# Stress change behind a moisture reaction front in an oxide film

A film bonded to a substrate takes up water through its free surface. Sites inside the film trap the water, and each filled region tries to expand. The substrate prevents the in-plane part of that expansion, so the mean film stress becomes more compressive as the filled region grows. This appendix derives the change from the conservation of water and linear elasticity. For constant surface solubility $c_s$, and to leading order in $c_s/N$,

$$
\Delta\bar\sigma(t)=-\frac{M e}{h}\sqrt{\frac{2Dc_s t}{N}}\quad\text{for } t\le\tau,\qquad \tau=\frac{N h^2}{2Dc_s},
\tag{1}
$$

and $\Delta\bar\sigma=-Me$ for $t\ge\tau$.

## Conventions and premises

The depth $z$ runs from the exposed surface, $z=0$, to the substrate interface, $z=h$. It labels material points of the dry film. Tensile stress is positive, and $\Delta$ denotes the change since the start of the exposure at $t=0$. A bar denotes the average over the film thickness. Concentrations are numbers of water molecules per volume.

| Symbol | Meaning |
|---|---|
| $c(z,t)$ | concentration of mobile water |
| $n(z,t)$ | concentration of trapped water |
| $N$ | concentration of trapping sites, one molecule per site |
| $c_s$ | concentration of mobile water at the exposed surface |
| $D$ | diffusion coefficient of mobile water |
| $e$ | linear free swelling strain when all sites are filled |
| $E,\ \nu$ | Young's modulus and Poisson's ratio of the film |
| $M=E/(1-\nu)$ | biaxial modulus of the film |

The premises are these.

1. The film is laterally uniform and its edges are far away. All fields depend on $z$ and $t$ alone.
2. Mobile water obeys Fick's law with a uniform, constant $D$. The film starts without mobile or trapped water.
3. Trapping is irreversible and instantaneous. Mobile water and empty sites therefore cannot coexist at the same depth.
4. The exposed surface is in equilibrium with the ambient from $t=0$ on, so that $c(0,t)=c_s$. The substrate interface passes no water.
5. Trapped water causes an isotropic free strain $e\,n/N$. Mobile water causes none.
6. The film is linear elastic and isotropic, and trapping leaves its elastic constants unchanged. Strains are small.
7. The substrate is rigid, and the film stays bonded to it. The temperature is constant during the exposure.

## Stress produced by trapped water

Let $x$ and $y$ be the in-plane directions. Hooke's law with a free swelling strain gives the in-plane strain change

$$
\Delta\varepsilon_{xx}=\frac{\Delta\sigma_{xx}-\nu\,\Delta\sigma_{yy}-\nu\,\Delta\sigma_{zz}}{E}+e\,\frac{n}{N},
\tag{2}
$$

and the same expression with $x$ and $y$ exchanged gives $\Delta\varepsilon_{yy}$.

Force balance along $z$ requires $\partial\Delta\sigma_{zz}/\partial z=0$, because nothing varies along $x$ or $y$. The load on the free surface does not change, so $\Delta\sigma_{zz}=0$ at $z=0$ and hence at every depth.

The rigid substrate fixes the lateral positions of the bonded interface. Lateral uniformity gives every depth the same in-plane strain as the interface, so $\Delta\varepsilon_{xx}=\Delta\varepsilon_{yy}=0$. Subtracting the two versions of equation (2) then gives $(1+\nu)(\Delta\sigma_{xx}-\Delta\sigma_{yy})/E=0$. The two in-plane stress changes are equal; call them $\Delta\sigma$. Equation (2) becomes

$$
0=\frac{1-\nu}{E}\,\Delta\sigma+e\,\frac{n}{N},
\qquad\text{so}\qquad
\Delta\sigma(z,t)=-M e\,\frac{n(z,t)}{N}.
\tag{3}
$$

For positive $e$ the change is compressive. Averaging over the thickness gives

$$
\Delta\bar\sigma(t)=\frac1h\int_0^h\Delta\sigma\,dz
=-\frac{M e}{N h}\int_0^h n(z,t)\,dz .
\tag{4}
$$

The mean stress change thus measures the total amount of trapped water per area.

The strain normal to the film is not constrained. In a fully filled layer, Hooke's law gives

$$
\Delta\varepsilon_{zz}=e-\frac{2\nu\,\Delta\sigma}{E}
=e+\frac{2\nu e}{1-\nu}
=\frac{1+\nu}{1-\nu}\,e .
\tag{5}
$$

The layer therefore thickens by more than its free swelling when $e$ and $\nu$ are positive: the in-plane compression adds a Poisson expansion. Since $z$ labels points of the dry film, this thickening does not alter the limits of the average in equation (4).

## Why the trapped water has a sharp front

Water conservation at a fixed depth reads

$$
\frac{\partial c}{\partial t}+\frac{\partial n}{\partial t}=D\,\frac{\partial^2c}{\partial z^2}.
\tag{6}
$$

Water enters through the surface at $z=0$. It can move past a given depth once the sites there are full, because any mobile water meeting an empty site is trapped. The film therefore divides at a front $z=s(t)$:

- behind the front, $0<z<s$, all sites are filled and $n=N$;
- ahead of the front, $s<z<h$, there is no water and $c=n=0$.

Behind the front $n$ is constant in time, and equation (6) reduces to

$$
\frac{\partial c}{\partial t}=D\,\frac{\partial^2c}{\partial z^2},\qquad 0<z<s(t).
\tag{7}
$$

The concentration of mobile water is continuous, so $c(s,t)=0$. When the front advances by $ds$, it fills $N\,ds$ sites per area. The diffusive flux arriving from behind must supply these molecules, since there is no flux ahead. Hence

$$
-D\left.\frac{\partial c}{\partial z}\right|_{z=s}=N\,\frac{ds}{dt},\qquad s(0)=0.
\tag{8}
$$

With $n=N$ behind the front and $n=0$ ahead of it, equation (4) becomes

$$
\Delta\bar\sigma(t)=-M e\,\frac{s(t)}{h}.
\tag{9}
$$

The stress problem is now reduced to finding the front position.

## The front law for dilute mobile water

Let $c_s\ll N$. To leading order in $c_s/N$, the mobile profile can be taken as steady between its two boundary values; the bounds in the next section prove this step. The steady form of equation (7) is $\partial^2c/\partial z^2=0$. Its solution with $c(0,t)=c_s$ and $c(s,t)=0$ is

$$
c(z,t)=c_s\left(1-\frac zs\right).
\tag{10}
$$

The flux reaching the front is $Dc_s/s$. Equation (8) then gives

$$
N\,\frac{ds}{dt}=\frac{Dc_s}{s},
\qquad\text{or}\qquad
s\,ds=\frac{Dc_s}{N}\,dt .
\tag{11}
$$

Integration from $s=0$ at $t=0$ yields

$$
\frac{s^2}{2}=\frac{Dc_s t}{N},
\qquad
s(t)=\sqrt{\frac{2Dc_s t}{N}} .
\tag{12}
$$

The front slows down because each molecule has to cross a filled layer of growing thickness. Inserting equation (12) into equation (9) gives the first part of equation (1). The front reaches the substrate interface when $s=h$, which gives $t=\tau=Nh^2/(2Dc_s)$. From then on every site is filled, $n=N$ throughout the film, and equation (4) gives the constant value $-Me$.

## Bounds that justify the steady profile

Equations (7) and (8) can be solved without the steady approximation. Try a front $s=2\lambda\sqrt{Dt}$ with constant $\lambda>0$, and the profile

$$
c(z,t)=c_s\left[1-\frac{\operatorname{erf}\!\left(z/2\sqrt{Dt}\right)}{\operatorname{erf}\lambda}\right].
\tag{13}
$$

The error function of $z/2\sqrt{Dt}$ satisfies the diffusion equation, and so does a constant. The profile equals $c_s$ at $z=0$ and zero at $z=s$. The remaining condition is equation (8). Since the derivative of $\operatorname{erf}u$ is $(2/\sqrt\pi)\exp(-u^2)$, the two sides of equation (8) are

$$
-D\left.\frac{\partial c}{\partial z}\right|_{s}
=\frac{c_s\exp(-\lambda^2)}{\operatorname{erf}\lambda}\sqrt{\frac{D}{\pi t}},
\qquad
N\frac{ds}{dt}=N\lambda\sqrt{\frac Dt}.
$$

Equating them gives

$$
\sqrt\pi\,\lambda\exp(\lambda^2)\operatorname{erf}\lambda=\frac{c_s}{N}.
\tag{14}
$$

The left side increases continuously from zero to infinity with $\lambda$. Equation (14) therefore has one positive root for each positive ratio $c_s/N$.

A moment balance now shows how far this front can differ from equation (12). Multiply the mobile concentration by depth, integrate over the filled layer, and differentiate with respect to time. The term from the moving limit is $s\,c(s,t)\,ds/dt=0$. With equation (7) and one integration by parts,

$$
\begin{aligned}
\frac{d}{dt}\int_0^s z\,c\,dz
&=D\int_0^s z\,\frac{\partial^2c}{\partial z^2}\,dz
=D\left[z\,\frac{\partial c}{\partial z}-c\right]_0^s\\
&=D s\left.\frac{\partial c}{\partial z}\right|_s+D\,c(0,t)
=-N s\,\frac{ds}{dt}+D\,c(0,t).
\end{aligned}
$$

The last step uses equation (8). Integrating from the start of the exposure gives

$$
\frac{N s^2}{2}+\int_0^s z\,c\,dz=D\int_0^t c(0,t')\,dt' .
\tag{15}
$$

For constant surface concentration the right side is $Dc_s t$. The integral on the left is the correction to equation (12), and it is positive.

An upper bound follows from the shape of the profile. The second derivative of $\operatorname{erf}u$ is $-(4u/\sqrt\pi)\exp(-u^2)$, which is negative for $u>0$. The function is therefore concave there, and it starts from zero, so $\operatorname{erf}(r\lambda)>r\operatorname{erf}\lambda$ for $0<r<1$. With $r=z/s$, equation (13) gives $c<c_s(1-z/s)$ inside the layer. Consequently

$$
0<\int_0^s z\,c\,dz<c_s\int_0^s z\left(1-\frac zs\right)dz=\frac{c_s s^2}{6}.
\tag{16}
$$

Combining equations (15) and (16) gives

$$
\left(1+\frac{c_s}{3N}\right)^{-1/2}\sqrt{\frac{2Dc_s t}{N}}
<s(t)<\sqrt{\frac{2Dc_s t}{N}} .
\tag{17}
$$

As $c_s/N$ tends to zero, the two bounds have the ratio one, which proves equation (12) to leading order. By equation (9), the magnitude of the mean stress change obeys the same relative bounds until the front arrives. Setting $s=h$ in equations (15) and (16) also bounds the arrival time $t_h$:

$$
\tau<t_h<\tau\left(1+\frac{c_s}{3N}\right).
\tag{18}
$$

The premise that mobile water causes no swelling can be tested in the same way. Suppose instead that each mobile molecule swells the film as much as a trapped one. Equation (4) then contains $n+c$ in place of $n$. Before the front arrives, the added integral of $c$ is less than $c_s s/2$, while the trapped water contributes $Ns$. The relative addition to the mean stress change is thus less than $c_s/(2N)$, which also vanishes in the limit used for equation (1).

## Consequences for time, thickness and humidity

In terms of the arrival time, equation (1) reads

$$
\frac{\Delta\bar\sigma(t)}{M e}=-\min\left(\sqrt{\frac t\tau},\,1\right).
\tag{19}
$$

Half of the final change is reached at $t=\tau/4$. Before arrival, the square of the mean stress change is linear in time with slope $(Me)^2/\tau$. The final plateau supplies $Me$, and the slope then supplies $\tau$. With the known thickness, these two quantities determine the group $Dc_s/N=h^2/(2\tau)$. Equation (1) contains $D$, $c_s$ and $N$ through this group alone, so a stress record described by equation (1) cannot separate them.

The change in film force per width is $h\,\Delta\bar\sigma=-Me\,s(t)$. It does not depend on film thickness until the front arrives. The arrival time, in contrast, grows as $h^2$.

If the film has a uniform tensile stress $\sigma_0$ before exposure, superposition gives the total mean stress $\sigma_0+\Delta\bar\sigma$. For $0<\sigma_0<Me$ this mean passes through zero at

$$
t_0=\tau\left(\frac{\sigma_0}{M e}\right)^2 .
\tag{20}
$$

At that moment the film is not free of stress. The layer behind the front carries $\sigma_0-Me$, which is compressive, while the layer ahead still carries $\sigma_0$.

The effect of humidity enters through $c_s$. Take Henry's law as a further premise, $c_s=a\,c_{\rm sat}$, where $a$ is the relative humidity as a fraction and $c_{\rm sat}$ is the surface concentration at $a=1$ and the same temperature. At constant humidity, $\tau$ is then proportional to $1/a$.

Equation (15) also covers a humidity that changes with time at constant temperature. Let $c_m$ be the largest surface concentration during the exposure. The maximum principle for the diffusion equation gives $0\le c\le c_m$, so the integral on the left of equation (15) lies between zero and $c_m s^2/2$. For $c_m\ll N$, the leading-order front law is

$$
s^2(t)=\frac{2Dc_{\rm sat}}{N}\int_0^t a(t')\,dt',\qquad s\le h .
\tag{21}
$$

The stress change then depends on the time integral of the humidity, and the order of humid and dry periods drops out at leading order.

## Numerical illustration

Consider a model of an ozone-TEOS oxide film with thickness 1000 nm at 85 °C and 85 percent relative humidity. The following film parameters are assumed for this model at the stated temperature:

| Assumed parameter | Value |
|---|---|
| diffusion coefficient $D$ | 2 × 10⁻¹² cm²/s |
| surface concentration at saturation $c_{\rm sat}$ | 1.2 × 10¹⁹ cm⁻³ |
| site concentration $N$ | 10²¹ cm⁻³ |
| biaxial modulus $M$ | 80 GPa |
| linear swelling strain $e$ | 0.2 percent |
| mean stress before exposure $\sigma_0$ | 120 MPa |

Henry's law gives $c_s=$ 1.02 × 10¹⁹ cm⁻³ and $c_s/N=$ 0.0102. After 24 hours, equation (12) places the front at a depth of 594 nm, which is less than the film thickness. By equation (3), the stress change behind the front is −160 MPa. Equation (1) gives the mean change

$$
\Delta\bar\sigma=-\frac{M e}{h}\sqrt{\frac{2Dc_s t}{N}},
$$

with the value −95.0 MPa. The total mean stress at this time is 25.0 MPa.

The mean stress passes through zero after 38.3 hours, by equation (20). The front reaches the substrate interface after $\tau=$ 68.1 hours, and the total mean stress then stays at −40 MPa. According to equation (17), the steady profile overestimates the magnitude of the mean stress change before arrival by less than 0.17 percent within this model.

Adding the stress change of equation (1) to $\sigma_0$ gives the total mean stress, plotted here against exposure time at 85 and 40 percent relative humidity, with the film thickness of 1000 nm and the tabulated parameters held fixed. Both curves fall steeply at first, pass through zero and end on the same compressive plateau. At the lower humidity the zero crossing and the plateau come later.

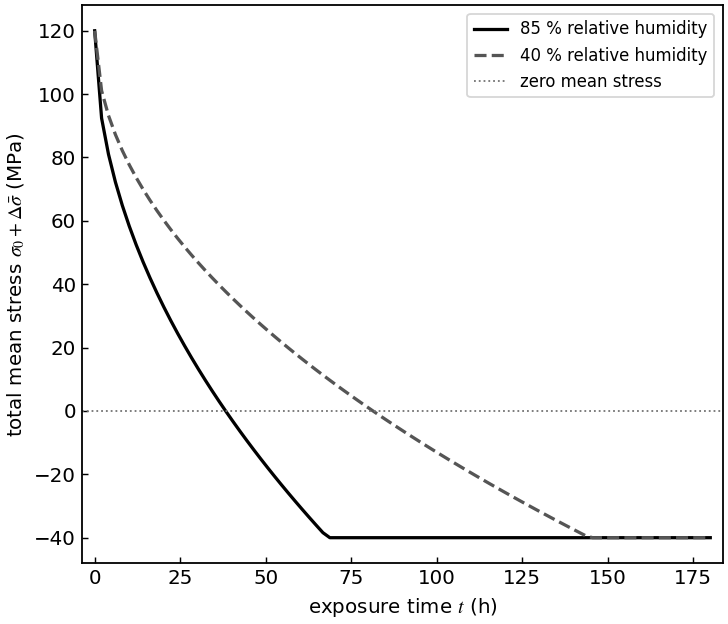

